# Nulling a Kelvin probe with a two-facet tip

**The model.** A rigid gold-coated tip ends in two square facets parallel to a flat, grounded, conducting film, which models a titanium nitride gate. The assumed facet sides are $a_1=$ 50 nm and $a_2=$ 3000 nm. The first facet is at height $z$, and the second at $z+s$, with assumed step $s=$ 1000 nm. The gap is vacuum, the field under each facet is taken as uniform, and all other fields are dropped. The tip is held still, and the voltage varies slowly enough for electrostatics to apply.

The coating is assumed to expose (111) gold everywhere, with work function $\phi_t=$ 5.33 eV (compiled value, Patra 2017). The film has an assumed uniform work function $\phi_f=$ 4.6 eV.

**Predict:** which tip bias $V$ removes the field?

Bias $V$ lowers the tip's electron energies by $eV$, with $e>0$. The electrostatic potential just outside the tip, minus that just outside the film, is therefore

$$u=V-V_{\rm cpd},\qquad V_{\rm cpd}=\frac{\phi_t-\phi_f}{e}.$$

The field vanishes at $V=V_{\rm cpd}=$ 0.730 V.

## From field to force

Each facet feels a pull $\varepsilon_0E^2/2$ per area, with $E=u/z$ or $u/(z+s)$. Counting force away from the film as positive,

$$F=-\frac{\varepsilon_0u^2}{2}\left[\frac{a_1^2}{z^2}+\frac{a_2^2}{(z+s)^2}\right]=\frac12C'u^2,$$

where $C=\varepsilon_0[a_1^2/z+a_2^2/(z+s)]$ and $C'=dC/dz<0$.

**Predict:** with $V=V_{\rm dc}+V_{\rm ac}\sin\omega t$, which frequencies appear in $F$?

Squaring $u$ and using $\sin^2\omega t=(1-\cos2\omega t)/2$ gives

$$F=\frac{C'}{2}\left[(V_{\rm dc}-V_{\rm cpd})^2+\frac{V_{\rm ac}^2}{2}\right]+C'(V_{\rm dc}-V_{\rm cpd})V_{\rm ac}\sin\omega t-\frac{C'V_{\rm ac}^2}{4}\cos2\omega t.$$

The $\omega$ term comes from the cross product, so it changes sign at $V_{\rm dc}=V_{\rm cpd}$. The $2\omega$ amplitude, $|C'|V_{\rm ac}^2/4$, does not contain $V_{\rm dc}$.

## Move the tip

Set $V_{\rm dc}=$ 0.5 V and $V_{\rm ac}=$ 1 V.

**Predict:** when $z$ doubles, which columns change?

| $z$ (nm) | coefficient of $\sin\omega t$ (N) | $2\omega$ amplitude (N) | null $V_{\rm dc}$ (V) |
|---|---|---|---|
| 10 | 6.89 × 10⁻¹¹ | 7.49 × 10⁻¹¹ | 0.730 |
| 20 | 3.03 × 10⁻¹¹ | 3.30 × 10⁻¹¹ | 0.730 |

Both forces shrink with $|C'|$. The null stays, because $C'$ multiplies the whole $\omega$ term.

## Compare with the general statement

Replace the facets by any rigid tip with capacitance $C(z)$ to the film, keeping both surfaces uniform and no other charges present. At charge $q=Cu$ the field energy is $q^2/2C$, so

$$F=-\left.\frac{\partial}{\partial z}\frac{q^2}{2C}\right|_q=\frac{q^2C'}{2C^2}=\frac12C'u^2.$$

This is the model's force law, so the same harmonics follow. For $C'\ne0$ and $V_{\rm ac}\ne0$, the $\omega$ force vanishes at $V_{\rm dc}=V_{\rm cpd}$ whatever the tip shape.

**Last prediction:** what if the film under the two facets has different work functions?

Let the facets have contact potentials $V_1\ne V_2$ and capacitance slopes $C_1'$, $C_2'$. Adding their $\omega$ forces and setting the sum to zero gives

$$V_{\rm null}=\frac{C_1'V_1+C_2'V_2}{C_1'+C_2'}.$$

The ratio $C_1'/C_2'=a_1^2(z+s)^2/(a_2^2z^2)$ depends on facet size and height, and so does this null. Uniform surfaces remove that dependence: $V_1=V_2$ makes the weights cancel.

Where between $V_2$ and $V_1$ does the null lie as the tip is raised over the nonuniform film? The plot shows $(V_{\rm null}-V_2)/(V_1-V_2)=C_1'/(C_1'+C_2')$ against $z$, with $a_1=$ 50 nm, $a_2=$ 3000 nm and $s=$ 1000 nm held fixed. Close to the film the null lies near $V_1$, under the small facet; it passes the midpoint at $z=$ 16.9 nm and then approaches $V_2$, under the large one.

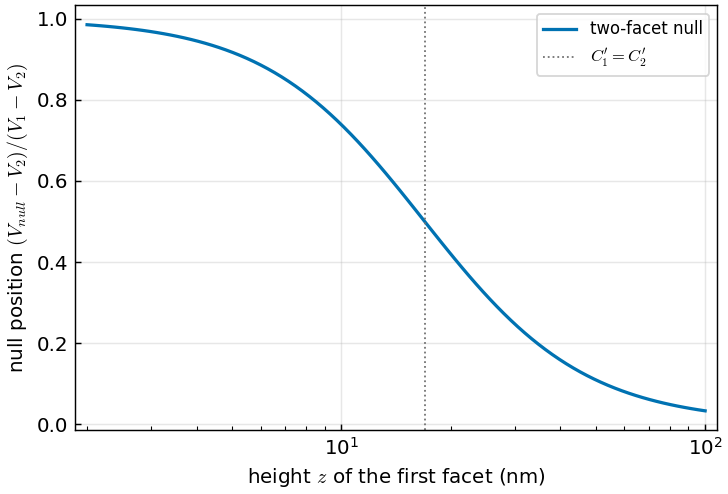

